# How long does a dead leg keep bleeding precursor into a purged line?

A valve stub 5 cm long branches off the hydrogen line of my deposition reactor, which runs at 100 mbar. At the end of a growth step the stub is full of trimethylindium (TMIn) diluted in hydrogen. Its far end is shut, and the line flowing past its open end is switched to clean hydrogen.

At what rate does TMIn enter the line afterwards? Dimensional analysis gives me a time $L^2/D$ from the length $L$ and the diffusion coefficient $D$, but neither the numerical factor nor the shape of the tail. Is the tail a power law or an exponential? I would like to see it derived in two independent ways, with the assumptions that each one needs.

---

## Answer

The tail starts as a power law and ends as an exponential. For a stub of length $L$ and cross-section $A$, filled initially to concentration $c_0$, the amount of precursor entering the line per unit time is

$$N(t)=\frac{2ADc_0}{L}\sum_{n=0}^{\infty}\exp\left[-\frac{(2n+1)^2\pi^2Dt}{4L^2}\right],\qquad t>0. \tag{1}$$

Its forms at short and at long times are

$$N_{\rm early}=Ac_0\sqrt{\frac{D}{\pi t}},\qquad N_{\rm late}=B\,e^{-t/\tau}, \tag{2}$$

where

$$B=\frac{2ADc_0}{L},\qquad \tau=\frac{4L^2}{\pi^2D}.$$

The first derivation below solves for the concentration field by expanding it in decaying modes. The second follows single molecules and counts the random paths that have not yet reached the line.

### The model

Let $x$ run along the stub, from the mouth at $x=0$ to the closed end at $x=L$. Concentrations are in moles per volume, so $N$ is in moles per second, and it is counted positive from the stub into the line. Both derivations start from five premises.

1. The stub is a straight tube of uniform cross-section.
2. The gas in it is at rest, at uniform temperature and pressure. The precursor is dilute and moves by diffusion with a constant coefficient $D$.
3. The side wall and the closed end neither take up nor release precursor, and the precursor does not react in the gas.
4. At $t=0$ the concentration is $c_0$ throughout the stub.
5. For $t>0$ the line carries away whatever reaches the plane of the mouth and returns none of it.

The initial inventory is $ALc_0$. Write $S(t)$ for the fraction of it still in the stub. Since the mouth is the sole exit,

$$N(t)=-ALc_0\,\frac{dS}{dt}. \tag{3}$$

## Route 1: modes of the concentration field

### The boundary-value problem

Let $c(x,t)$ be the concentration averaged over the cross-section. By Fick's law the flux density in the $+x$ direction is $J=-D\,\partial c/\partial x$. Nothing crosses the side wall, so the balance for a thin slice is $\partial c/\partial t=-\partial J/\partial x$, and

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2}. \tag{4}$$

Premises 5, 3 and 4 supply, in that order,

$$c(0,t)=0,\qquad \frac{\partial c}{\partial x}(L,t)=0,\qquad c(x,0)=c_0 .$$

The line lies on the side of negative $x$, so the emission is

$$N=-AJ(0,t)=AD\,\frac{\partial c}{\partial x}(0,t). \tag{5}$$

This problem has at most one solution. The difference $w$ of two solutions obeys (4) and the same boundary conditions, and it starts from zero. Integration by parts gives

$$\frac{d}{dt}\int_0^L w^2\,dx=-2D\int_0^L\left(\frac{\partial w}{\partial x}\right)^2dx\le 0,$$

because the boundary term vanishes at both ends. A non-negative quantity that starts at zero and cannot grow stays zero, so $w=0$.

### The modes

Try a product $c=\phi(x)\,e^{-\lambda Dt}$. Equation (4) becomes

$$-\phi''=\lambda\phi,\qquad \phi(0)=0,\qquad \phi'(L)=0.$$

Multiplying by $\phi$ and integrating by parts gives $\lambda\int\phi^2dx=\int\phi'^2dx$. The right side is positive, since a constant $\phi$ that vanishes at the mouth is zero everywhere. We may therefore put $\lambda=k^2$ with $k>0$. The condition at the mouth selects $\phi=\sin kx$, and the condition at the closed end requires $\cos kL=0$. Hence

$$\phi_n=\sin k_nx,\qquad k_n=\frac{(2n+1)\pi}{2L},\qquad n=0,1,2,\dots$$

The lowest mode fits a quarter of a wavelength into the stub. Its decay time is $1/(Dk_0^2)=4L^2/(\pi^2D)$, which is the $\tau$ of (2), and mode $n$ decays $(2n+1)^2$ times as fast.

These functions are the eigenfunctions of a regular Sturm–Liouville problem, so they form a complete orthogonal set for square-integrable functions on $(0,L)$. Their normalisation is

$$\int_0^L\sin k_nx\,\sin k_mx\,dx=\frac L2\,\delta_{nm}.$$

### Expanding the initial state

Write $c=\sum_n b_n\sin(k_nx)\,e^{-Dk_n^2t}$. Projecting the initial concentration on mode $n$, and using $\cos k_nL=0$, gives

$$b_n=\frac2L\int_0^Lc_0\sin k_nx\,dx=\frac{2c_0}{Lk_n}\,(1-\cos k_nL)=\frac{2c_0}{Lk_n}.$$

The concentration is therefore

$$c(x,t)=\frac{4c_0}{\pi}\sum_{n=0}^\infty\frac{\sin k_nx}{2n+1}\,e^{-(2n+1)^2t/\tau}. \tag{6}$$

For $t\ge t_1$, with any $t_1>0$, the exponential factors fall faster than any power of $n$. By the Weierstrass test the series and its differentiated series then converge uniformly, so (6) may be differentiated term by term. As $t\to0$ it tends to $c_0$ in the mean-square sense.

### The emission

Insert (6) in (5). Differentiation brings down a factor $k_n$, which cancels the $1/k_n$ in $b_n$:

$$N=AD\sum_{n=0}^\infty b_nk_n\,e^{-Dk_n^2t}=\frac{2ADc_0}{L}\sum_{n=0}^\infty e^{-Dk_n^2t}.$$

This is (1). Every mode contributes to the emission with the same amplitude $B$.

Integrating (6) over the stub gives the remaining fraction,

$$S(t)=\frac{8}{\pi^2}\sum_{n=0}^\infty\frac{e^{-(2n+1)^2t/\tau}}{(2n+1)^2}. \tag{7}$$

Since $\sum_n(2n+1)^{-2}=\pi^2/8$, we have $S(0)=1$, and by (3) the total emission is the inventory $ALc_0$. The lowest mode holds the share $8/\pi^2$ of it, or 81.1 %.

### Long times

Take the first term out of (1) and use $(2n+1)^2-1=4n(n+1)$:

$$\frac{N}{N_{\rm late}}=1+\sum_{n=1}^\infty e^{-4n(n+1)t/\tau}.$$

For $n\ge1$ we have $4n(n+1)\ge8n$, so the sum is bounded by a geometric series:

$$1<\frac{N}{N_{\rm late}}<\frac{1}{1-e^{-8t/\tau}}. \tag{8}$$

The upper bound tends to 1 at long times, which proves that the final decay time is $\tau$.

### Short times

The wavenumbers $k_n$ are the midpoints of consecutive intervals of width $\Delta k=\pi/L$ that cover the positive $k$ axis. Equation (1) is thus a midpoint sum:

$$N=\frac{2ADc_0}{\pi}\sum_{n=0}^\infty e^{-Dk_n^2t}\,\Delta k .$$

The corresponding integral is

$$\frac{2ADc_0}{\pi}\int_0^\infty e^{-Dk^2t}\,dk=\frac{2ADc_0}{\pi}\cdot\frac12\sqrt{\frac{\pi}{Dt}}=N_{\rm early}.$$

The integrand decreases monotonically from 1 to 0. On each interval the sum and the integral differ by at most $\Delta k$ times the drop of the integrand there, and the drops add up to 1. Hence $|N-N_{\rm early}|\le B$. As $t\to0$, $N_{\rm early}$ grows without limit while $B$ stays fixed, so $N/N_{\rm early}\to1$.

## Route 2: counting the paths of single molecules

### The random motion

Now describe the axial position of one molecule as Brownian motion. Its path is continuous, and its displacements in separate time intervals are independent. Away from the ends, the displacement $z$ in a time $t$ has the probability density

$$g(z,t)=\frac{1}{\sqrt{4\pi Dt}}\exp\left(-\frac{z^2}{4Dt}\right), \tag{9}$$

with mean zero and variance $2Dt$. The molecule is reflected at $x=L$ and is removed when it first reaches $x=0$. Its starting point is uniformly distributed over the stub. The fraction $S(t)$ is now the probability that the molecule has survived until time $t$, and (3) gives the mean emission.

### Unfolding the closed end

A path reflected at $L$ is obtained from a free Brownian path $Y(t)$ by folding it about that point:

$$X(t)=L-|Y(t)-L|.$$

The folded path reaches 0 when the free path reaches either 0 or $2L$. The starting points $x$ and $2L-x$ fold onto the same point, so we may start $Y$ uniformly on $(0,2L)$. Thus $S(t)$ is the probability that a free path, started uniformly on $(0,2L)$, has touched neither end of that interval. The stub empties like a tube of twice its length that is open at both ends.

### Cancelling the paths that have escaped

Mark the points $2mL$ on the whole axis, for all integers $m$, and call them mirrors. Start free paths everywhere on the axis with the uniform density $1/(2L)$. Give each path a sign $\sigma(x)$ according to its starting point:

$$\sigma(x)=(-1)^m\quad\text{for}\quad 2mL<x<2(m+1)L.$$

Reflection in any mirror maps the set of mirrors onto itself and reverses $\sigma$.

Consider all paths that lie in $(0,2L)$ at time $t$. They fall into two classes.

- **Paths that have touched no mirror.** Being continuous, they must have started in $(0,2L)$. They are the survivors, and each has the sign $+1$.
- **Paths that have touched a mirror.** Pair each with the path obtained by reflecting, in the first mirror touched, the part that precedes this first touch. The partner touches the same mirror first, at the same moment, and has the same end point. Reflecting again restores the original path, so the pairing is one-to-one.

The two partners have equal statistical weight. Their early parts are equally likely because (9) is even in $z$ and independent of position. Their common later part is independent of the early part, by the strong Markov property of Brownian motion. Their starting points are mirror images, so their signs are opposite, and the second class cancels in a signed count.

The signed count of all free paths ending in $(0,2L)$ therefore equals the survival probability:

$$S(t)=\frac{1}{2L}\int_0^{2L}dy\int_{-\infty}^{\infty}\sigma(x)\,g(y-x,t)\,dx .$$

Change from the starting point $x$ to the displacement $z=y-x$ and do the $y$ integral first:

$$S(t)=\int_{-\infty}^\infty g(z,t)\,\Lambda(z)\,dz,\qquad \Lambda(z)=\frac1{2L}\int_0^{2L}\sigma(y-z)\,dy. \tag{10}$$

For $0\le z\le2L$ the last integrand is $-1$ over a length $z$ and $+1$ over a length $2L-z$, which gives $\Lambda=1-z/L$. The function $\Lambda$ is even and has period $4L$, so it is a triangular wave:

$$\Lambda(z)=1-\frac{|z|}{L}\quad\text{for}\quad |z|\le2L.$$

### The escape rate

The slope of $\Lambda$ jumps by $-2/L$ at its maxima and by $+2/L$ at its minima. In terms of delta functions,

$$\Lambda''(z)=-\frac2L\sum_{m=-\infty}^\infty(-1)^m\,\delta(z-2mL).$$

Direct differentiation of (9) shows that $\partial g/\partial t=D\,\partial^2g/\partial z^2$. Differentiate (10) with respect to time and integrate by parts twice. There are no boundary terms, because $\Lambda$ and its slope are bounded while the Gaussian and its slope vanish at infinity. The result is

$$\frac{dS}{dt}=D\int_{-\infty}^\infty g\,\Lambda''\,dz=-\frac{2D}{L}\sum_{m=-\infty}^\infty(-1)^m g(2mL,t).$$

With (3) this becomes

$$N=2ADc_0\sum_{m=-\infty}^\infty(-1)^m g(2mL,t). \tag{11}$$

Inserting (9) and combining the terms $m$ and $-m$ gives the image series

$$N=Ac_0\sqrt{\frac{D}{\pi t}}\left[1+2\sum_{m=1}^\infty(-1)^m e^{-m^2L^2/(Dt)}\right]. \tag{12}$$

The factor in front is $N_{\rm early}$. It does not contain $L$, so it is also the emission of a stub of unlimited length. The terms of the sum alternate in sign and decrease in size, so the Leibniz rule gives

$$1-2e^{-L^2/(Dt)}<\frac{N}{N_{\rm early}}<1. \tag{13}$$

This proves the short-time law a second time. The divergence at $t=0$ is integrable: the time integral of $N_{\rm early}$ is $2Ac_0\sqrt{Dt/\pi}$, which vanishes as $t\to0$.

### From the image series to the exponentials

For a smooth function $f$ that decreases rapidly together with its derivatives, the Poisson summation formula states that

$$\sum_{m=-\infty}^\infty f(m)=\sum_{j=-\infty}^\infty\int_{-\infty}^\infty f(u)\,e^{-2\pi iju}\,du .$$

The function $f(u)=e^{i\pi u}g(2Lu,t)$ meets these conditions for $t>0$, and its values at the integers are the terms of the sum in (11). Completing the square in the exponent gives the Fourier transform of the Gaussian,

$$\int_{-\infty}^\infty g(z,t)\,e^{-ikz}\,dz=e^{-Dk^2t}.$$

With $z=2Lu$, the integral labelled $j$ is this transform at $k=(2j-1)\pi/(2L)$, divided by $2L$. Hence

$$\sum_{m=-\infty}^\infty(-1)^m g(2mL,t)=\frac1{2L}\sum_{j=-\infty}^\infty\exp\left[-\frac{(2j-1)^2\pi^2Dt}{4L^2}\right].$$

As $j$ runs over the integers, $2j-1$ takes each odd magnitude twice, once with each sign. The right side is therefore $1/L$ times a sum over the positive odd numbers $2n+1$, and (11) becomes

$$N=\frac{2ADc_0}{L}\sum_{n=0}^\infty\exp\left[-\frac{(2n+1)^2\pi^2Dt}{4L^2}\right].$$

This is (1) again, with slowest decay time $4L^2/(\pi^2D)$. In this route the odd numbers come from the alternating signs of the mirror images, and no eigenvalue problem has been solved.

## Where the power law hands over to the exponential

The exponents in the bounds (8) and (13) are $8t/\tau=2\pi^2Dt/L^2$ and $L^2/(Dt)$. They are equal, with the common value $\sqrt2\,\pi$, at

$$t_*=\frac{L^2}{\sqrt2\,\pi D},$$

which is 0.555 times $\tau$. The bound (13) tightens towards earlier times, so for $t\le t_*$ the emission lies below $N_{\rm early}$ by less than 2.4 %. The bound (8) tightens towards later times, so for $t\ge t_*$ it lies above $N_{\rm late}$ by less than 1.2 %. The two formulas (2), joined at $t_*$, cover the whole tail within these margins.

The handover at $t_*$ can be seen by plotting the full series (1) and its two limits (2) on logarithmic axes, as $N/B$ against $t/\tau$, which gives the same curves for every stub. The emission follows the power law up to about $t_*=0.555\,\tau$ and the exponential from there on. Outside its own range each formula fails: the exponential falls short of the early emission, and the power law lies far above the late tail.

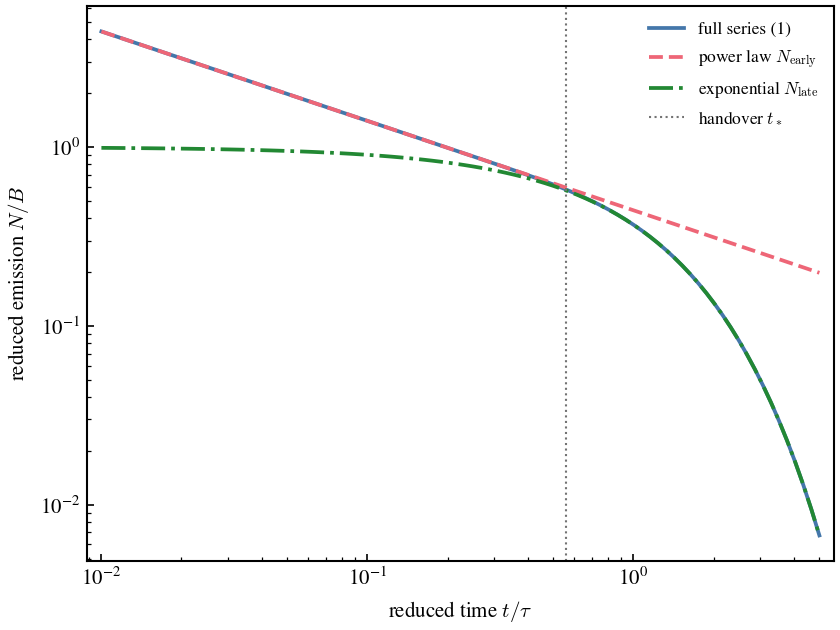

## Numbers for the stub

Take your length of 5 cm and pressure of 100 mbar. The remaining values are assumed parameters of a model stub: a temperature $T$ of 300 K, a bore of 4 mm, an initial TMIn mole fraction $y_0$ of 0.001, and a diffusion coefficient of 3 cm²/s at this pressure. The results below belong to that model.

For an ideal gas $c_0=y_0p/(RT)$, with $p$ the pressure and $R$ the gas constant. This gives a concentration of 0.00401 mol/m³ and an inventory of 2.52 × 10⁻⁹ mol. The amplitude $B$ is 6.05 × 10⁻¹⁰ mol/s, the decay time $\tau$ is **3.38 s**, and the handover time $t_*$ is 1.88 s.

The table evaluates the two series separately.

| $t$ (s) | $N$ from (1) (mol/s) | $N$ from (12) (mol/s) | $N/N_{\rm early}$ | $N/N_{\rm late}$ |
|---|---|---|---|---|
| 0.1 | 1.56 × 10⁻⁹ | 1.56 × 10⁻⁹ | 1 | 2.65 |
| 2 | 3.37 × 10⁻¹⁰ | 3.37 × 10⁻¹⁰ | 0.969 | 1.01 |
| 5 | 1.38 × 10⁻¹⁰ | 1.38 × 10⁻¹⁰ | 0.625 | 1.00 |
| 20 | 1.62 × 10⁻¹² | 1.62 × 10⁻¹² | 0.0147 | 1 |

To turn the tail into a purge time, assume that the emission mixes into a hydrogen flow $Q$ of 0.001 mol/s. For $N\ll Q$ the mole fraction downstream is $N/Q$. On the exponential branch it falls to a target $y_{\rm lim}$ at

$$t_{\rm p}=\tau\ln\frac{B}{Q\,y_{\rm lim}}. \tag{14}$$

For a target of 10⁻⁹ this gives **21.6 s**, which is later than $t_*$ and so lies on that branch. Solving $N=Qy_{\rm lim}$ numerically with the full series (12) gives 21.6 s. Each further factor of ten in purity costs $\tau\ln10$, or 7.78 s.

Halving the length divides $\tau$ by four and doubles $B$, so (14) drops to 5.99 s. Doubling the line flow leaves $\tau$ unchanged and shortens the purge by $\tau\ln2$, or 2.34 s.

## What each route assumes

**Both routes** use the five premises of the model. They enter as the uniform geometry, the constant $D$ without drift, the absence of sources and sinks inside the stub, the uniform filling, and the mouth as a perfect sink from $t=0$ onward. Equation (1) holds for all $t>0$ under these premises.

**Route 1** makes its assumptions about the concentration field and says nothing about individual trajectories.

- The precursor is described by a smooth concentration that obeys a local balance.
- The flux follows Fick's law, responding to the gradient at the same place and time.
- The ends act through the boundary conditions: zero concentration at the mouth and zero flux at the closed end.
- The mathematical tools are superposition, which needs the linearity of (4), and the completeness of the Sturm–Liouville eigenfunctions.

In this route the uniform filling enters through the coefficients $b_n$ and has no part in fixing the $k_n$. For any other square-integrable, non-negative initial profile with a nonzero inventory, $b_0$ is still positive, because $\sin k_0x$ is positive inside the stub. The final decay time is then the same $\tau$, with an amplitude set by $b_0$.

**Route 2** makes its assumptions about trajectories and imposes no boundary condition on a field.

- Paths are continuous, so a molecule cannot pass a mirror without touching it.
- Displacements are Gaussian and without memory on every time scale. They are symmetric and independent of position, which gives the paired paths equal weight.
- The closed end folds a path back, and the first touch of the mouth removes the molecule.
- The mathematical tools are the reflection pairing and, to pass from (12) to (1), Poisson summation.

In this route the uniform filling produces the triangular wave $\Lambda$, whose corner at $z=0$ gives the term $m=0$ in (11) and hence the $t^{-1/2}$ law. The route yields the mean emission. Expectation values add whether or not the molecules are independent of one another, so it suffices that each molecule separately follows the stated motion.

**The link between the routes** is the meaning of $D$. In the first it is the ratio of the flux to the negative concentration gradient. In the second it is half the rate of growth of the mean-square displacement. A cloud of molecules spreading according to (9) obeys (4) with the same coefficient, so the two definitions agree, and (1) and (12) are two series for one function.